BACK-ACTION DAMPING OF A GALLIUM ARSENIDE DISK

Problem

A gallium arsenide disk carries one travelling optical whispering-gallery mode and one radial breathing mode. A waveguide beside the rim feeds the optical mode with laser light of vacuum wavelength λ = 1550 nm and power P = 2 × 10⁻⁶ W. I treat a model disk with these assumed parameters:

mechanical frequency: Ω/2π = 1 GHz
intrinsic mechanical energy damping: Γ/2π = 1 MHz
total photon decay rate: κ/2π = 2 GHz
part of κ that goes into the waveguide: κ_ex/2π = 0.8 GHz
single-photon coupling: g₀/2π = 1 MHz

The detuning is Δ = ω_laser − ω_cavity, where ω_cavity includes the static shift caused by the mean light force. Light acts on the motion through the dispersive coupling g₀ alone; absorption heating and backscattering are left out of the model.

(a) Find the photon number n and the enhanced coupling g = g₀√n at Δ = −Ω.
(b) Find the optomechanical damping rate Γ_opt there, the total damping and the energy decay time.
(c) Keep the power and set Δ = +Ω. Does the disk start to oscillate by itself, and at what power is the threshold?
(d) Keep the power once more. Which red detuning gives the largest Γ_opt?

Conventions

κ, Γ and Γ_opt are energy rates: a free mechanical energy decays as exp(−Γt), its amplitude as exp(−Γt/2). All rates enter the formulas as angular quantities in s⁻¹, with the radian counted as 1. I quote them divided by 2π.

Solution

Step 1: equations of motion

Let x be the outward displacement of the rim, m the effective mass, and ω_cavity(x) = ω_cavity − Gx, with G in s⁻¹ m⁻¹. The field amplitude a is written in the frame rotating at the laser frequency and normalised so that |a|² is the photon number. The optical energy ħ(ω_cavity − Gx)|a|² gives the force −∂E/∂x = ħG|a|². With Δ₀ the detuning at x = 0 and |s|² = P/ħω_laser the incoming photon flux,

da/dt = [i(Δ₀ + Gx) − κ/2] a + √κ_ex s
m d²x/dt² = −mΩ²x − mΓ dx/dt + ħG|a|².

The mean force moves the rim to a mean position x̄, and the detuning becomes Δ = Δ₀ + Gx̄. From here on x means the departure from x̄. The steady field is

ā = √κ_ex s/(κ/2 − iΔ),

so that

n = |ā|² = κ_ex (P/ħω_laser)/(κ²/4 + Δ²).

I choose the phase of the laser so that ā is real. For a = ā + δa, dropping the second-order products x δa and |δa|² leaves

dδa/dt = (iΔ − κ/2) δa + iGāx
δF = ħGā(δa + δa*).

Step 2: the force remembers the past

Once the start-up transient of the field has died out, the first equation integrates to

δa(t) = iGā ∫₀^∞ exp[(iΔ − κ/2)τ] x(t − τ) dτ.

Since i exp(iΔτ) plus its complex conjugate equals −2 sin Δτ, the force is

δF(t) = −2ħG²n ∫₀^∞ exp(−κτ/2) sin(Δτ) x(t − τ) dτ.

The cavity memory lasts for a time of order 2/κ. Weak coupling means that the amplitude and frequency of the motion hardly change during that time. I can then put x = X cos Ωt inside the integral, which gives

x(t − τ) = x(t) cos Ωτ − [(dx/dt)/Ω] sin Ωτ.

The force splits into a spring part and a friction part:

δF = −2ħG²n C x + (2ħG²n S/Ω) dx/dt
C = ∫₀^∞ exp(−κτ/2) sin Δτ cos Ωτ dτ
S = ∫₀^∞ exp(−κτ/2) sin Δτ sin Ωτ dτ.

Step 3: the damping rate

A friction force reads −mΓ_opt dx/dt. Comparing coefficients,

Γ_opt = −2ħG²n S/(mΩ).

The zero-point amplitude is x_zp = √[½ħ/(mΩ)], and g₀ = Gx_zp. Hence ħG²n/(mΩ) = 2g₀²n = 2g², and

Γ_opt = −4g²S.

The units agree: g² is in s⁻² and S in s. The mass has dropped out, which is why the problem need not state it.

For S I use sin Δτ sin Ωτ = ½[cos(Δ−Ω)τ − cos(Δ+Ω)τ] and ∫₀^∞ exp(−κτ/2) cos uτ dτ = (κ/2)/(κ²/4 + u²). With

D₊ = κ²/4 + (Δ+Ω)² and D₋ = κ²/4 + (Δ−Ω)²,

this gives S = (κ/4)(1/D₋ − 1/D₊), and therefore

Γ_opt = g²κ (1/D₊ − 1/D₋).

Because D₋ − D₊ = −4ΔΩ, the same result can be written as

Γ_opt = −4g²κΩΔ/(D₊D₋).

The denominator is positive, so the sign of Γ_opt is opposite to that of Δ. Red detuning (Δ < 0) damps the motion; blue detuning (Δ > 0) feeds it.

The spring part changes the mechanical frequency. To first order, δΩ = 2g²C, and the integral gives

δΩ = g²[(Δ+Ω)/D₊ + (Δ−Ω)/D₋].

Step 4: part (a)

The laser frequency is ω_laser = 2πc/λ = 1.22 × 10¹⁵ s⁻¹, and the photon flux is P/ħω_laser = 1.56 × 10¹³ s⁻¹. At Δ = −Ω,

κ²/4 + Δ² = 7.90 × 10¹⁹ s⁻²
κ_ex = 5.03 × 10⁹ s⁻¹
n = 993
g/2π = (1 MHz) × √n = 31.5 MHz.

Step 5: part (b)

The two terms of the bracket are

1/D₊ = 2.53 × 10⁻²⁰ s²
1/D₋ = 5.07 × 10⁻²¹ s².

With g² = 3.92 × 10¹⁶ s⁻² and κ = 1.26 × 10¹⁰ s⁻¹,

Γ_opt = 9.99 × 10⁶ s⁻¹, or Γ_opt/2π = 1.59 MHz.

Adding the intrinsic damping,

Γ_tot/2π = (Γ + Γ_opt)/2π = 2.59 MHz.

The energy decay time falls from 1/Γ = 159 ns without light to 1/Γ_tot = 61.5 ns with light. The optical spring gives δΩ/2π = −0.397 MHz, a lowering of the mechanical frequency.

Now I check the premise of Step 2. The ratios are g/κ = 0.0158, Γ_tot/κ = 0.00129 and |δΩ|/κ = 1.99 × 10⁻⁴, all well below 1.

A sharper check avoids the assumption of a steady sinusoid. With x and δa both varying as exp(λ̃t), where λ̃ is a complex rate, the linear equations of Step 1 require

(λ̃² + Γλ̃ + Ω²)[(λ̃ + κ/2)² + Δ²] + 4g²ΩΔ = 0.

I factor this quartic into two real quadratics. The mechanical one has the form λ̃² + pλ̃ + q, where p is the energy damping rate. Solving for p numerically gives p/2π = 2.593 MHz, against 2.590 MHz from the weak-coupling formula. The difference is 0.13 percent.

Step 6: part (c)

At Δ = +Ω the photon number is the same, since it depends on Δ². Moving the detuning from −Ω to +Ω changes the photon energy by a fraction 1.0 × 10⁻⁵, so I keep the flux of Step 4. The terms 1/D₊ and 1/D₋ trade places:

Γ_opt/2π = −1.59 MHz
Γ_tot/2π = −0.590 MHz.

The total is negative. A small vibration therefore grows, its amplitude rising by a factor e in 2/|Γ_tot| = 540 ns as long as the linear equations hold. The disk starts to oscillate by itself.

At fixed Δ, g² is proportional to n and n to P, so Γ_opt is proportional to P. The threshold Γ + Γ_opt = 0 lies at

P_th = P Γ/|Γ_opt| = 1.26 × 10⁻⁶ W.

The given power is 1.59 times this threshold.

Step 7: part (d)

At fixed power the detuning acts twice: it sets the bracket in Γ_opt, and it sets how many photons enter. For this disk κ/2 = Ω, which shortens the algebra. I write Δ = −yΩ with y > 0. Then

n ∝ 1/(1 + y²)
D₊D₋ = Ω⁴[1 + (1−y)²][1 + (1+y)²] = Ω⁴(4 + y⁴)
Γ_opt ∝ y/[(1 + y²)(4 + y⁴)].

Setting the derivative with respect to y to zero gives

4 − 4y² − 3y⁴ − 5y⁶ = 0.

The left side falls steadily from 4 as y grows, so there is one positive root, and the derivative of Γ_opt changes from positive to negative there. It is the maximum:

y = 0.745, or Δ/2π = −0.745 GHz.

The photon number rises to 1280, and

Γ_opt/2π = 1.77 MHz,

which is 11.2 percent more than at Δ = −Ω. The laser sits closer to the cavity resonance than one mechanical frequency: the gain in photons outweighs the loss in damping per photon until y reaches the root.

At fixed power the damping peaks closer to the cavity resonance than it does at fixed photon number. The plot shows Γ_opt/2π against red detuning, once with P held at 2 × 10⁻⁶ W and once with n held at 993, the disk parameters being those of the problem. The curves cross at Δ = −Ω, where the photon numbers are equal; between there and resonance the fixed-power curve lies higher.

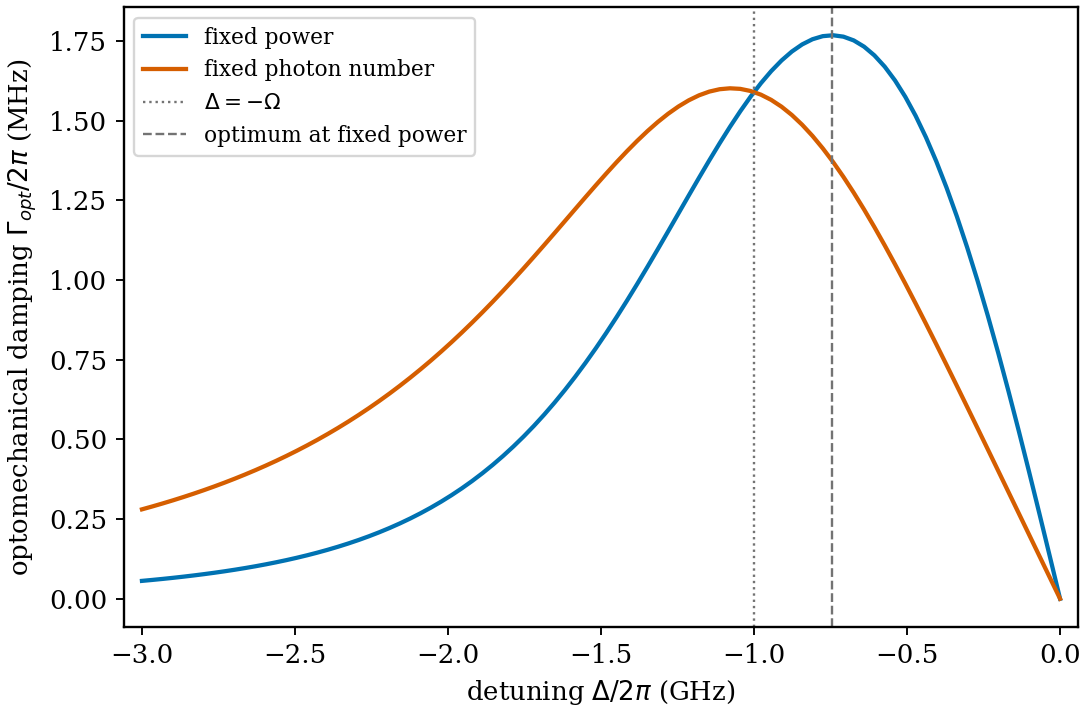

Results for the model disk

(a) n = 993, g/2π = 31.5 MHz.
(b) Γ_opt/2π = 1.59 MHz, Γ_tot/2π = 2.59 MHz, energy decay time 61.5 ns.
(c) Self-oscillation at the given power; threshold at 1.26 × 10⁻⁶ W.
(d) Largest damping at Δ = −0.745 Ω, with Γ_opt/2π = 1.77 MHz.